# Appendix: Zero-point energy as the area missing below the Dulong–Petit line

**Conventions.** The solid is harmonic, is held at fixed volume, and has mode frequencies that do not depend on temperature. All quantities refer to one mole of atoms, with $3N_A$ vibrational modes and $R=N_Ak$. The mode distribution is that of a large crystal, normalised to $3N_A$. Vibrational energies are counted from the minimum of the potential energy. A mode of angular frequency $\omega>0$ has the characteristic temperature $\Theta=\hbar\omega/k$, and $x=\Theta/T$. The bracket $\langle f\rangle$ is the average of $f$ over all modes. The highest mode frequency is finite.

The Dulong–Petit line is the constant $3R$. The missing area up to temperature $T$ is

$$A(T)=\int_0^T\left[3R-C_V(T')\right]dT'.$$

The problems show that $A(\infty)$ is the zero-point energy $E_0$, evaluate it for a Debye solid, and carry it into the equilibrium constant of an etching reaction.

## Problem 1. Heat capacity of one mode

A mode has the levels $(n+\tfrac12)\hbar\omega$ with $n=0,1,2,\dots$ Find its mean energy $u(T)$ and its heat capacity $c(T)$, and show that $0<c<k$ at every finite $T>0$.

**Solution.** The partition function is a geometric series:

$$Z=\sum_{n=0}^{\infty}e^{-(n+1/2)x}=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)}.$$

With $\beta=1/kT$ and $x=\beta\hbar\omega$, the mean energy is

$$u=-\frac{\partial\ln Z}{\partial\beta}=\frac{k\Theta}{2}\coth\frac{\Theta}{2T}=\frac{k\Theta}{2}+\frac{k\Theta}{e^{\Theta/T}-1}.$$

As $T\to0$ the last term vanishes, so $u(0)=k\Theta/2=\hbar\omega/2$. Differentiation with respect to $T$ gives

$$c=\frac{du}{dT}=k\left[\frac{\Theta/2T}{\sinh(\Theta/2T)}\right]^2.$$

For $y>0$ one has $\sinh y>y>0$. The bracket therefore lies between 0 and 1, and $0<c<k$. The deficit $k-c$ is positive.

## Problem 2. Missing area of one mode

Show that the area between the constant $k$ and the curve $c(T)$ equals $\hbar\omega/2$. Bound the part of this area that lies above a temperature $T$.

**Solution.** Because $c=du/dT$, the area up to $T$ is

$$a(T)=\int_0^T(k-c)\,dT'=kT-u(T)+\frac{k\Theta}{2}.$$

Rearranged, this reads

$$\frac{k\Theta}{2}=a(T)+r(T),\qquad r(T)=u(T)-kT.$$

It remains to show that $r(T)$ vanishes at high temperature. Put $y=\Theta/2T$, so that $r=kT(y\coth y-1)$. The partial-fraction expansion of the hyperbolic cotangent is

$$y\coth y-1=2\sum_{n=1}^{\infty}\frac{y^2}{y^2+n^2\pi^2}.$$

Every term is positive and smaller than $y^2/(n^2\pi^2)$. With $\sum_{n\ge1} n^{-2}=\pi^2/6$ it follows that

$$0<y\coth y-1<\frac{y^2}{3},\qquad\text{hence}\qquad 0<r(T)<\frac{k\Theta^2}{12\,T}.$$

The upper bound tends to zero as $T\to\infty$. Therefore

$$\int_0^\infty(k-c)\,dT=\frac{k\Theta}{2}=\frac{\hbar\omega}{2},$$

and $r(T)$ is the part of the area above $T$.

## Problem 3. The harmonic solid

Extend the result to one mole of atoms with an arbitrary mode distribution. State what it implies for the heat content $U(T)-U(0)$.

**Solution.** The molar functions are sums over modes:

$$U=3N_A\langle u\rangle,\qquad C_V=3N_A\langle c\rangle,\qquad E_0=U(0)=\frac{3R}{2}\langle\Theta\rangle.$$

The deficit of each mode is positive, so the mode average and the temperature integral may be exchanged by Tonelli's theorem. Summing the identity of Problem 2 gives

$$E_0=A(T)+\left[U(T)-3RT\right],\qquad 0<U(T)-3RT<\frac{R\langle\Theta^2\rangle}{4T}.$$

Since the highest mode frequency is finite, $\langle\Theta^2\rangle$ is finite and the bracket vanishes as $T\to\infty$. This proves

$$\boxed{\int_0^\infty(3R-C_V)\,dT=E_0=\frac{3R}{2}\langle\Theta\rangle}$$

for every mode distribution that meets the conventions.

The heat content follows from the same identity:

$$U(T)-U(0)=3RT-A(T)\;\longrightarrow\;3RT-E_0\qquad(T\to\infty).$$

The heat content thus approaches a straight line of slope $3R$ that lies below the classical line $3RT$ by the zero-point energy. The full vibrational energy $U(T)$, which contains $E_0$, approaches $3RT$ itself from above.

## Problem 4. The Debye solid

In the Debye model the number of modes per frequency interval is proportional to $\omega^2$ up to a cutoff $\omega_D$, and $\theta=\hbar\omega_D/k$ is the Debye temperature. Find $E_0$ from the mode distribution and, separately, from the heat-capacity curve. Give closed forms for $A(T)$ and $C_V(T)$.

**Solution.** With $s=\omega/\omega_D$, the normalised average is

$$\langle f\rangle=3\int_0^1s^2f(s\theta)\,ds,\qquad\langle\Theta^m\rangle=\frac{3\theta^m}{m+3}.$$

*From the mode distribution.* For $m=1$ the average is $\langle\Theta\rangle=3\theta/4$, and

$$E_0=\frac{3R}{2}\cdot\frac{3\theta}{4}=\frac{9}{8}R\theta.$$

*From the heat capacity.* The curve is

$$C_V=9R\int_0^1s^2\left[\frac{s\theta/2T}{\sinh(s\theta/2T)}\right]^2ds.$$

Since $9R\int_0^1s^2ds=3R$, the deficit is

$$3R-C_V=9R\int_0^1s^2\left\{1-\left[\frac{s\theta/2T}{\sinh(s\theta/2T)}\right]^2\right\}ds.$$

By Problem 2, the temperature integral of the brace is $s\theta/2$. Hence

$$\int_0^\infty(3R-C_V)\,dT=9R\int_0^1s^2\,\frac{s\theta}{2}\,ds=\frac{9}{8}R\theta.$$

The two routes agree.

*Closed forms.* Define the Debye function

$$D(v)=\frac{3}{v^3}\int_0^v\frac{z^3}{e^z-1}\,dz,\qquad v=\frac{\theta}{T}.$$

The thermal part of the energy is

$$U(T)-E_0=9R\theta\int_0^1\frac{s^3}{e^{sv}-1}\,ds=3RT\,D(v),$$

where the last step substitutes $z=sv$. Consequently

$$A(T)=3RT\left[1-D(v)\right].$$

The derivative of the definition is $D'(v)=-3D/v+3/(e^v-1)$. With $C_V=3R(D-vD')$ this yields

$$\frac{C_V}{3R}=4D(v)-\frac{3v}{e^v-1}.$$

## Problem 5. A heat-capacity record that ends

The heat capacity of a Debye solid is known from $T=0$ up to a temperature $T$. Enclose $E_0$ between two bounds, and find an end temperature that leaves less than a share $\delta$ of the area above it.

**Solution.** In the Debye model $\langle\Theta^2\rangle=3\theta^2/5$. The bound of Problem 3 becomes

$$A(T)<E_0<A(T)+\frac{3R\theta^2}{20\,T}.$$

Let $\rho(T)=1-A(T)/E_0$ be the share of the area above $T$. Division by $E_0=9R\theta/8$ gives

$$0<\rho(T)<\frac{2}{15}\,\frac{\theta}{T}.$$

An end temperature $T=2\theta/(15\,\delta)$ therefore suffices.

## Problem 6. Zero-point energy in an etching equilibrium

Consider a reaction that moves one mole of solid atoms into the gas, such as

$$\mathrm{C(s)+2\,H_2(g)\rightleftharpoons CH_4(g)}.$$

The gases are ideal, and the $pV$ term of the solid is left out of its Gibbs energy. Suppose that the free energy of the solid is assembled from its static energy and the thermal part of its vibrations, while $E_0$ is omitted. The functions of the gases are complete. By what factor does the calculated equilibrium constant change? What happens to $E_0$ in the complete free energy at high temperature?

**Solution.** The vibrational free energy follows from $-kT\ln Z$ for each mode:

$$F=3RT\left\langle\ln\left(2\sinh\frac{x}{2}\right)\right\rangle=E_0+3RT\left\langle\ln\left(1-e^{-x}\right)\right\rangle.$$

Omitting $E_0$ lowers the Gibbs energy of the solid, a reactant, by $E_0$. The standard reaction Gibbs energy then rises by $E_0$. Since $\ln K=-\Delta G^\circ/RT$, the calculated constant $K'$ obeys

$$\frac{K'}{K}=\exp\left(-\frac{E_0}{RT}\right)=\exp\left[-\frac{1}{RT}\int_0^\infty(3R-C_V)\,dT'\right].$$

The missing area of the heat-capacity curve thus supplies the correction to $\ln K$. For a Debye solid the factor is $\exp(-9\theta/8T)$.

For the high-temperature form, use the product

$$\sinh y=y\prod_{n=1}^{\infty}\left(1+\frac{y^2}{n^2\pi^2}\right).$$

With $0<\ln(1+q)<q$ for $q>0$, it gives $0<\ln(\sinh y/y)<y^2/6$. Setting $y=x/2$ and assuming that $\langle\ln\Theta\rangle$ is finite, one obtains

$$0<F-3RT\left\langle\ln\frac{\Theta}{T}\right\rangle<\frac{R\langle\Theta^2\rangle}{8T}.$$

The difference vanishes as $T\to\infty$, so the complete free energy has no constant offset from its classical form $3RT\langle\ln(\Theta/T)\rangle$. The thermal part $F-E_0$ has the offset $-E_0$, which the zero-point energy cancels. In the Debye model $\langle\ln(\Theta/\theta)\rangle=-1/3$, and the classical form is $RT[3\ln(\theta/T)-1]$.

## Problem 7. A Debye model of diamond

A diamond film is modelled as a Debye solid with an assumed Debye temperature of 2200 K. Its substrate temperature is 1100 K.

1. Find the zero-point energy and the temperature up to which a heat-capacity record would suffice to leave a share below 0.01 of the area.
2. Find how much of the area has accumulated at 300 K, 700 K and 1100 K, and enclose $E_0$ by the record that ends at the substrate temperature.
3. Find the factor $K'/K$ of Problem 6 at the substrate temperature.
4. The assumed Debye temperature belongs to a lattice of pure $^{12}\mathrm{C}$. Find the area between its heat-capacity curve and that of pure $^{13}\mathrm{C}$, with force constants that do not depend on the nuclear mass. The atomic masses are 12 amu and 13.003 amu.

**Solution.**

**Part 1.** The zero-point energy, and with it the whole missing area, is

$$E_0=\frac{9}{8}R\theta.$$

Its value is 20.6 kJ/mol, or 213 meV per atom. By Problem 5, a sufficient end temperature is $2\theta/(15\,\delta)$, which is 2.93 × 10⁴ K. This temperature belongs to the harmonic model function, whose integral extends to infinity.

**Part 2.** The closed forms of Problem 4 give the following values for the model.

| $T$ (K) | $C_V/3R$ | $A(T)$ (kJ/mol) | share above $T$, $\rho(T)$ |
|---|---|---|---|
| 300 | 0.171 | 7.14 | 0.653 |
| 700 | 0.639 | 12.8 | 0.377 |
| 1100 | 0.825 | 15.3 | 0.255 |

The record that ends at 1100 K places $E_0$ between 15.3 kJ/mol and 20.8 kJ/mol. The value from Part 1 lies inside this interval.

How closely do the two bounds enclose $E_0$ as the record is extended? The plot shows them against the end temperature $T$ for the Debye solid with $\theta$ fixed at 2200 K. At the substrate temperature the upper bound is already close to $E_0$, whereas the lower bound, the accumulated area itself, rises slowly and remains visibly below $E_0$ even at the right edge.

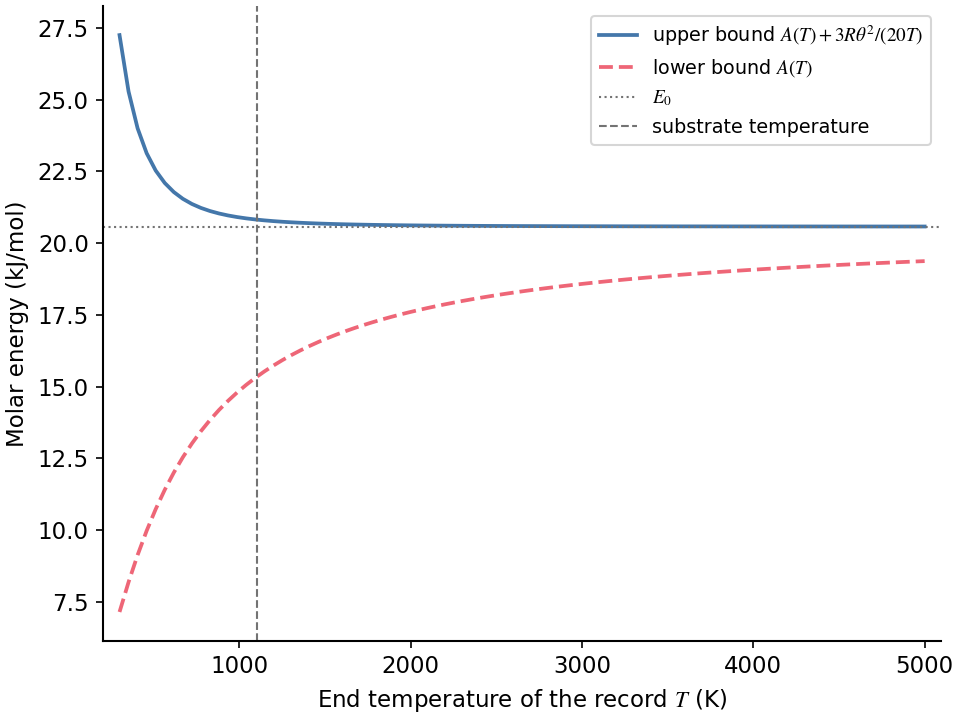

**Part 3.** At the substrate temperature

$$\frac{K'}{K}=\exp\left(-\frac{9\theta}{8T}\right),$$

which equals 0.105. Omitting the zero-point energy of the solid multiplies the calculated equilibrium constant for the formation of methane by this factor. Restoring $E_0$ multiplies it by the reciprocal, 9.49.

**Part 4.** With unchanged force constants, every frequency of a lattice of equal atoms scales as $M^{-1/2}$. The Debye temperature of the $^{13}\mathrm{C}$ lattice is therefore $\theta\sqrt{M_{12}/M_{13}}$, or 2113 K. Both heat capacities share the line $3R$, so subtracting their missing areas gives

$$\int_0^\infty\left(C_V^{(13)}-C_V^{(12)}\right)dT=E_0^{(12)}-E_0^{(13)}=\frac{9}{8}R\theta\left(1-\sqrt{\frac{M_{12}}{M_{13}}}\right).$$

The area between the two curves is 0.810 kJ/mol. It is positive because the heavier lattice has the smaller zero-point energy.